# Hardness errors and ligand charges in electronegativity equalisation

A hardness known to a few percent is often expected to give charges good to a few percent. This can be tested on a neutral tetrahedral ML₄ model with Gaussian charges, at silane's bond length but with round, unfitted parameters. Only the central hardness $\eta_M$ is varied. The ligand charge is then

$$q_L = -\frac{1\ \text{eV}}{D}\,e, \qquad D = 4\eta_M - 31.65\ \text{eV},$$

where $D$ is proportional to the energy curvature for charge transfer between the centre and all four ligands. Errors are relative to the model's own charge at $\eta_M = 10$ eV.

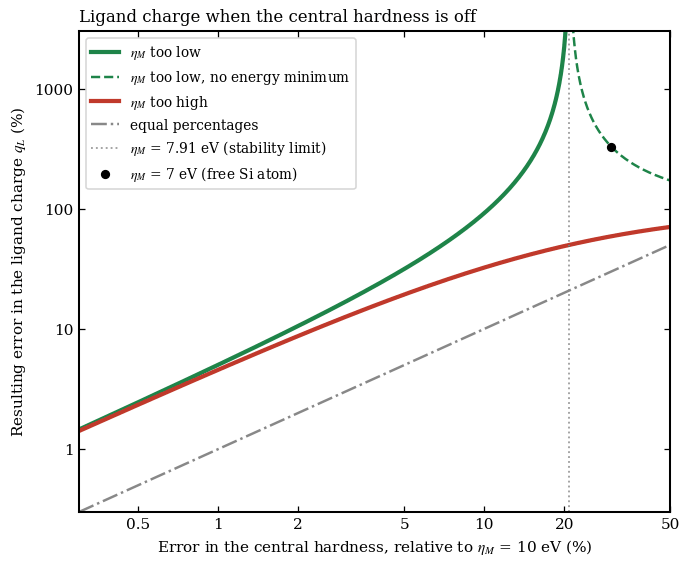

1. **At the left edge, both coloured curves run nearly parallel to the grey line, but well above it.** The response is proportional, yet amplified, because $D$ is a small difference between large terms: a modest fractional change in $\eta_M$ is a large one in $D$.

2. **The height of that offset locates the dotted line.** Read the ratio of coloured to grey at the left edge and divide 100% by it: the result is about 21%. Since $D$ is linear in $\eta_M$, the factor that amplifies small errors also fixes the error at which $D$ vanishes. Sensitivity near the reference thus measures the distance to instability.

3. **Further right, green and red separate.** The charge varies as $1/D$, so equal steps in hardness have unequal effects. At the dotted line, the downward step has removed all of $D$, while the upward step has doubled it. The red curve's height there is the resulting loss of charge.

4. **The dashed branch falls, but the model is not recovering.** Here $D<0$: the stationary point is a saddle, and the ligand charge has changed sign. At the black point, the error of about 330% therefore means a charge roughly 2.3 times the reference in magnitude, with the opposite sign. Inserting silicon's free-atom hardness alone makes this parameter set unstable; it says nothing about the stability of silane.